CLASSICAL HAMILTONIAN FORM AND NONLINEAR FREQUENCY SHIFT OF SPIN WAVES

0. System, conventions, result

System: a normally magnetised disc of yttrium iron garnet, modelled as a continuum with one magnetisation M = Ms m, |m| = 1, without damping or crystal anisotropy. The same disc magnetised in its plane serves for comparison.

SI units. γ > 0, and the torque equation is dM/dt = −γμ₀ M × H. The axis z is the equilibrium direction of m.

  ωM = γμ₀Ms
  ωe = γμ₀ × (applied field)
  ωH = γμ₀ × (static internal field)
  l = exchange length, with exchange energy density ½μ₀Ms²l²|∇m|²
  w = (γ/Ms) × (energy density), so w is a frequency

Two dipolar models are used.
(i) Plane waves: wavelength far below the disc thickness, so that an unbounded medium with constant ωH replaces the disc. k makes the angle θ with z.
(ii) Uniform mode: thickness far below the diameter, so that the demagnetising factors are 1 along the disc normal and 0 in the plane, and the field of a uniform m is uniform.

In (ii) the internal field is ωH = ωe − ωM for normal magnetisation and ωH = ωe for in-plane magnetisation.

Amplitude of a uniform orbit: n = (solid angle enclosed by the tip of m)/(4π). For a circular cone n = (1 − mz)/2.

Result:
  plane wave: ω = √(A² − |B|²)
    A = ωH + ωM l²k² + ½ωM sin²θ
    |B| = ½ωM sin²θ
  uniform mode: ω = ω₀ + N n + O(n²)
    normal: ω₀ = ωe − ωM, N = +2ωM
    in plane: ω₀ = √(ωH(ωH + ωM)), N = −ωM(ωH + ωM/4)/(ωH + ωM)
    in plane with ωH ≫ ωM: N → −ωM

1. First derivation: canonical amplitudes and averaging

1(a) Canonical variable

Define a complex field c by

  mx − i my = 2c√(1 − |c|²), mz = 1 − 2|c|².

Then |mx − i my|² = 4|c|² − 4|c|⁴ = 1 − mz², so |m| = 1 holds identically.

Claim: with H = ½∫w d³r, the torque equation is i dc/dt = δH/δc*.

Proof for one cell. Write c = (q + ip)/√2. The equation for c is then dq/dt = ∂H/∂p, dp/dt = −∂H/∂q, and df/dt = {f, H} with

  {f, g} = (∂f/∂q)(∂g/∂p) − (∂f/∂p)(∂g/∂q).

In these variables, with s = √(1 − (q² + p²)/2),

  mx = √2 q s, my = −√2 p s, mz = 1 − q² − p².

Differentiation gives

  {mx, my} = −2mz, {my, mz} = −2mx, {mz, mx} = −2my.

With H = w/2 the chain rule yields

  dmx/dt = ½{mx, my} ∂w/∂my + ½{mx, mz} ∂w/∂mz
         = −mz ∂w/∂my + my ∂w/∂mz,

and cyclic permutations. This is dm/dt = −m × h with h = −∂w/∂m, the torque equation in frequency units. For a field, the partial derivatives of w become functional derivatives.

1(b) Quadratic Hamiltonian of plane waves

Expand c(r) = Σ c_k exp(ik·r) in a periodic volume V and use H/V as Hamiltonian for the c_k. To second order in c:

Zeeman term: −½ωH mz = const + ωH|c|².

Exchange term: |∇m|² = 4|∇c|², and half of ½ωM l²|∇m|² is ωM l²|∇c|².

Dipolar term: magnetostatics, ∇×H = 0 and ∇·(H + M) = 0, gives the field −Ms k̂(k̂·m_k) of the wave. The energy in w is therefore ½ωM|k̂·m_k|². The part of k̂·m_k linear in c comes from the transverse components. If k has azimuth ψ,

  k̂·m_k = sinθ (e^{iψ} c_k + e^{−iψ} c*_{−k}) + second order.

Summing the three terms,

  H₂/V = Σ_k [ A|c_k|² + ½(B c_k c_{−k} + B* c_k* c*_{−k}) ],
  A = ωH + ωM l²k² + ½ωM sin²θ, B = ½ωM sin²θ e^{2iψ}.

1(c) Bogoliubov transform

Set c_k = u b_k − v e^{−2iψ} b*_{−k} with u, v real and u² − v² = 1, which keeps the equations canonical. Substitution gives

  coefficient of |b_k|²: A(u² + v²) − 2uv|B|,
  coefficient of e^{2iψ} b_k b_{−k}: ½|B|(u² + v²) − A uv.

The second vanishes for

  u² + v² = A/ω, 2uv = |B|/ω, ω = √(A² − |B|²),

which agrees with (u² + v²)² − (2uv)² = (u² − v²)² = 1. It needs A > |B|, and this follows from ωH + ωM l²k² > 0. The first coefficient becomes (A² − |B|²)/ω = ω. Hence H₂/V = Σ ω|b_k|² and b_k rotates as exp(−iωt).

1(d) Uniform mode, normal disc

The field of a uniform m is uniform, so a uniform m stays uniform and one amplitude c suffices. With z along the disc normal,

  w = −ωe mz + ½ωM mz².

Insert mz = 1 − 2|c|² and halve:

  H/V = const + (ωe − ωM)|c|² + ωM|c|⁴.

H depends on |c|² alone, so |c|² is constant and

  ω = ∂(H/V)/∂|c|² = ωe − ωM + 2ωM|c|².

Here n = |c|², so N = +2ωM. No power of |c|² was dropped.

1(e) Uniform mode, in-plane disc

Take z along the field and x along the disc normal:

  w = −ωH mz + ½ωM mx², mx = (c + c*)√(1 − |c|²),
  H/V = const + ωH|c|² + ¼ωM(c + c*)²(1 − |c|²).

The quadratic part has A = ωH + ½ωM and B = ½ωM, so ω₀ = √(A² − B²) = √(ωH(ωH + ωM)). The quartic part is

  H₄/V = −¼ωM(c + c*)²|c|².

Put c = u b − v b* and b = √n e^{−iφ}:

  c = √n [(u − v) cosφ − i(u + v) sinφ].

Let r = (u − v)² = (A − B)/ω₀ = ωH/ω₀. Then (u + v)² = 1/r, and

  H₄/V = −ωM n² r cos²φ (r cos²φ + r⁻¹ sin²φ).

H₄ contains |b|⁴, which does not rotate, and the terms |b|²b², b⁴ and their conjugates, which rotate at 2ω₀ and 4ω₀. A near-identity canonical change of variables removes the rotating terms, since it divides by frequencies that are not zero. It leaves corrections of sixth order in b. There are no cubic terms, so at fourth order the phase average of H₄ remains. With ⟨cos⁴φ⟩ = 3/8 and ⟨cos²φ sin²φ⟩ = 1/8,

  ⟨H₄⟩/V = −ωM n²(3r² + 1)/8.

The averaged Hamiltonian is ω₀n + ½N n², whose derivative by n is ω₀ + N n. Therefore

  N = −¼ωM(3r² + 1), r² = ωH/(ωH + ωM),
  N = −ωM(ωH + ωM/4)/(ωH + ωM).

Meaning of n: the solid-angle element is (1 − mz)dα = 2|c|²dα, with α the azimuth, and the area element in the c plane is ½|c|²dα. The solid angle is thus four times the area in the c plane. The linear orbit is an ellipse with semi-axes √n(u − v) and √n(u + v), hence area πn and solid angle 4πn. So n = |b|² is the amplitude of section 0 to the order needed.

2. Second derivation: torque equation and period integral

No canonical variables, Hamiltonian or averaging. The equation is dm/dt = −m × h, with h the effective field times γμ₀.

2(a) Plane waves

Turn x so that k lies in the xz plane. For small transverse m ∝ exp(ik·r) the field is

  hx = −ωM l²k² mx − ωM sin²θ mx,
  hy = −ωM l²k² my,
  hz = ωH.

A dipolar component along z of first order also exists. It multiplies mx or my in the torque and is of second order there. With P = ωH + ωM l²k²,

  dmx/dt = −P my,
  dmy/dt = (P + ωM sin²θ) mx.

A second time derivative gives ω² = P(P + ωM sin²θ). Since A = P + ½ωM sin²θ and |B| = ½ωM sin²θ, we have A − |B| = P and A + |B| = P + ωM sin²θ, so ω² = A² − |B|².

2(b) Uniform mode, normal disc

The field is h = (ωe − ωM mz) ẑ. It has no component that changes mz, so mz is constant and m turns about z at the rate

  ω = ωe − ωM mz.

The cone encloses the solid angle 2π(1 − mz), so mz = 1 − 2n and ω = ωe − ωM + 2ωM n. Hence N = +2ωM. The sign has a direct reading: a wider cone has a smaller mz, a weaker demagnetising field along z and a faster precession.

2(c) Uniform mode, in-plane disc: reduction to one oscillator

With x along the disc normal, h = ωH ẑ − ωM mx x̂, and

  dmx/dt = −ωH my,
  dmy/dt = mx(ωH + ωM mz),
  dmz/dt = −ωM mx my.

Eliminate my from the third equation with the first:

  dmz/dt = (ωM/ωH) mx dmx/dt, so mz = C + (ωM/2ωH) mx².

C is a constant of the motion. Differentiate the first equation and insert the second:

  d²mx/dt² = −κ mx − λ mx³,
  κ = ωH(ωH + ωM C), λ = ½ωM².

The normal component thus obeys a Duffing equation whose linear stiffness depends on the orbit through C. Let X be the largest value of mx. There my = 0 and mz = √(1 − X²), so

  C = √(1 − X²) − (ωM/2ωH)X².

2(d) Period

The first integral of the oscillator is

  (dmx/dt)² = (X² − mx²)[κ + ½λ(X² + mx²)].

Set mx = X sin s. A quarter of the period runs from s = 0 to s = π/2:

  2π/ω = 4 ∫ ds / √(κ + ½λX²(1 + sin²s)).

Expand the integrand to order X². The mean of 1 + sin²s is 3/2, so

  ω² = κ + ¾λX² + O(X⁴).

Insert C = 1 − ½X² − (ωM/2ωH)X² + O(X⁴):

  ω² = ωH(ωH + ωM) − ½ωHωM X² − ½ωM²X² + (3/8)ωM²X²
     = ω₀² − ½ωM(ωH + ωM/4)X².

The stiffness term lowers the frequency, the cubic term raises it, and their sum is negative for every ωH > 0. To order X²,

  ω = ω₀ − ωM(ωH + ωM/4)X²/(4ω₀).

2(e) Conversion to solid angle

From dmx/dt = −ωH my the largest my is Y = ω₀X/ωH at lowest order. The small ellipse has solid angle πXY, so

  n = XY/4 = ω₀X²/(4ωH), X² = 4ωH n/ω₀.

Insert this and use ω₀² = ωH(ωH + ωM):

  ω = ω₀ − n ωM(ωH + ωM/4)/(ωH + ωM).

This is the N of section 1(e).

3. Corollaries

3(a) Range of the in-plane shift. Write N = −¼ωM[1 + 3ωH/(ωH + ωM)]. As ωH grows from 0, N falls monotonically from −ωM/4 towards −ωM.

3(b) Amplitude by mean mz. In the plane |c|² oscillates during a cycle. Its mean for the linear orbit is ½n(r + 1/r) = nA/ω₀. If the shift is quoted per unit of ⟨|c|²⟩ = (1 − ⟨mz⟩)/2, the coefficient is Nω₀/A. In the normal disc ω₀ = A and both definitions agree.

3(c) Other aspect ratios. Replace the disc by a spheroid magnetised along its axis, with factors Nz along the axis and (1 − Nz)/2 across it. Then

  w = −ωe mz + ½ωM[Nz mz² + ½(1 − Nz)(1 − mz²)],

and differentiation by |c|² as in section 1(d) gives

  ω = ωe − ½(3Nz − 1)ωM + (3Nz − 1)ωM|c|².

The flat limit Nz = 1 returns N = 2ωM. A sphere, Nz = 1/3, has N = 0.

4. Numbers for a model disc

Assumed parameters: γ/2π = 28 GHz/T, μ₀Ms = 0.18 T, l = 16 nm, thickness 5 µm, diameter 1 mm. The applied field is 0.3 T in both orientations. All results below belong to this model.

ωM/2π = 5.04 GHz and ωe/2π = 8.40 GHz.

Plane waves in the normal disc, internal field ωH/2π = 3.36 GHz, wavelength 200 nm:

  sin²θ = 0: ω/2π = 4.63 GHz
  sin²θ = 1/2: ω/2π = 5.76 GHz
  sin²θ = 1: ω/2π = 6.69 GHz

Uniform mode. A cone of half-angle 10° in the normal disc has n = sin²(half of that angle) = 0.00760. The in-plane orbit is taken at the same n.

  normal: ω₀/2π = 3.36 GHz, N/2π = 10.1 GHz, shift 76.6 MHz
  in plane: ω₀/2π = 10.6 GHz, N/2π = −3.62 GHz, shift −27.5 MHz

Check of the in-plane line: section 2(e) gives X = 0.155, and the period integral of section 2(d) evaluated at this X gives the shift −27.7 MHz. The two values agree within 1 %.

The plot below shows the in-plane shift against X, from the period integral and from its expansion to order X², with the applied field held at 0.3 T, μ₀Ms at 0.18 T and γ/2π at 28 GHz/T. The curves are nearly indistinguishable at the X of the check, marked by the vertical line. At larger X the period integral gives a visibly stronger downward shift than the expansion.

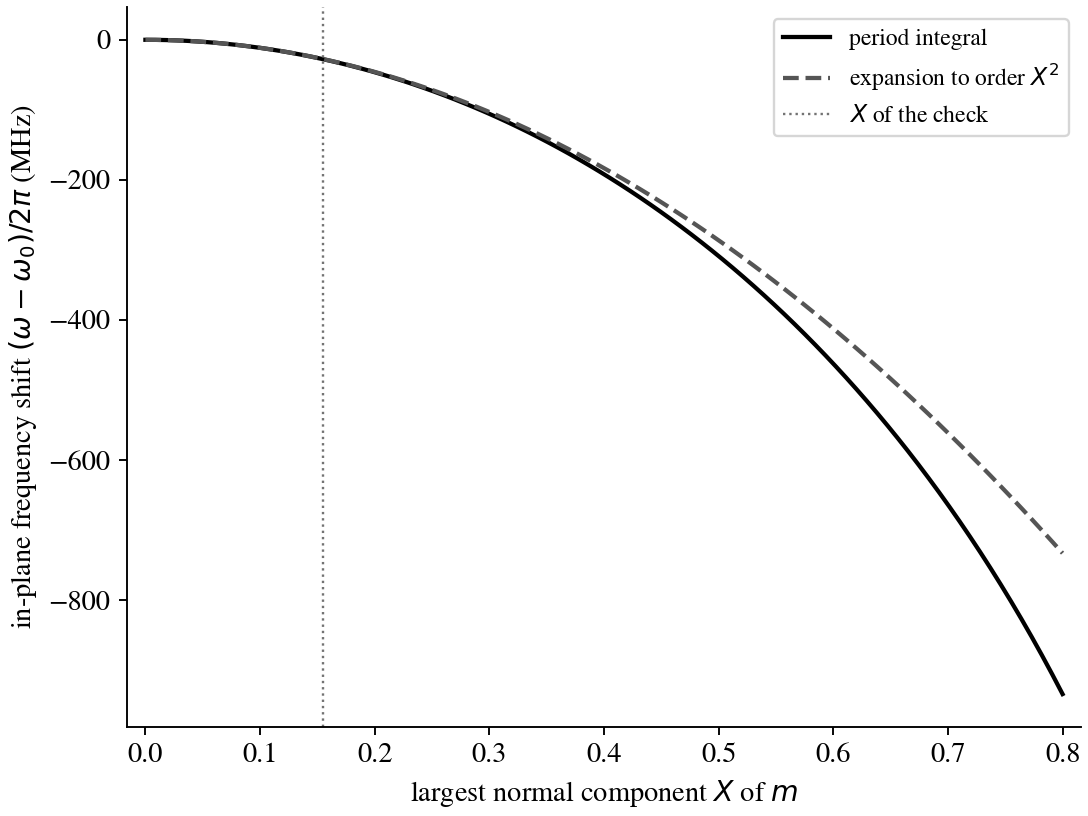

5. What each route assumes

Common to both:
- |m| = 1, no damping, no drive, no crystal anisotropy;
- the dipolar models (i) and (ii) of section 0;
- a uniform state for N, with no other spin wave excited;
- a stable equilibrium: ωe > ωM in the normal disc, ωH > 0 in the plane.

First route:
- an energy function exists, and the torque equation is its canonical flow;
- |c| < 1, so that the square root in the definition of c is smooth;
- plane waves: terms beyond second order in c are dropped;
- in-plane shift: small n and ω₀ ≠ 0, so that the rotating quartic terms can be removed.

Second route:
- the effective field is known as a function of m;
- plane waves: the torque is linearised in mx and my;
- in-plane shift: the reduction to one oscillator uses a field along z and a demagnetising field along x alone;
- the period integral holds for an orbit about +z with κ > 0 and mz > 0 at its turning points, and small X enters when it is expanded and when n is expressed by X.

In the normal disc neither route expands in n, so ω = ωe − ωM + 2ωM n holds there for every cone within the uniform model.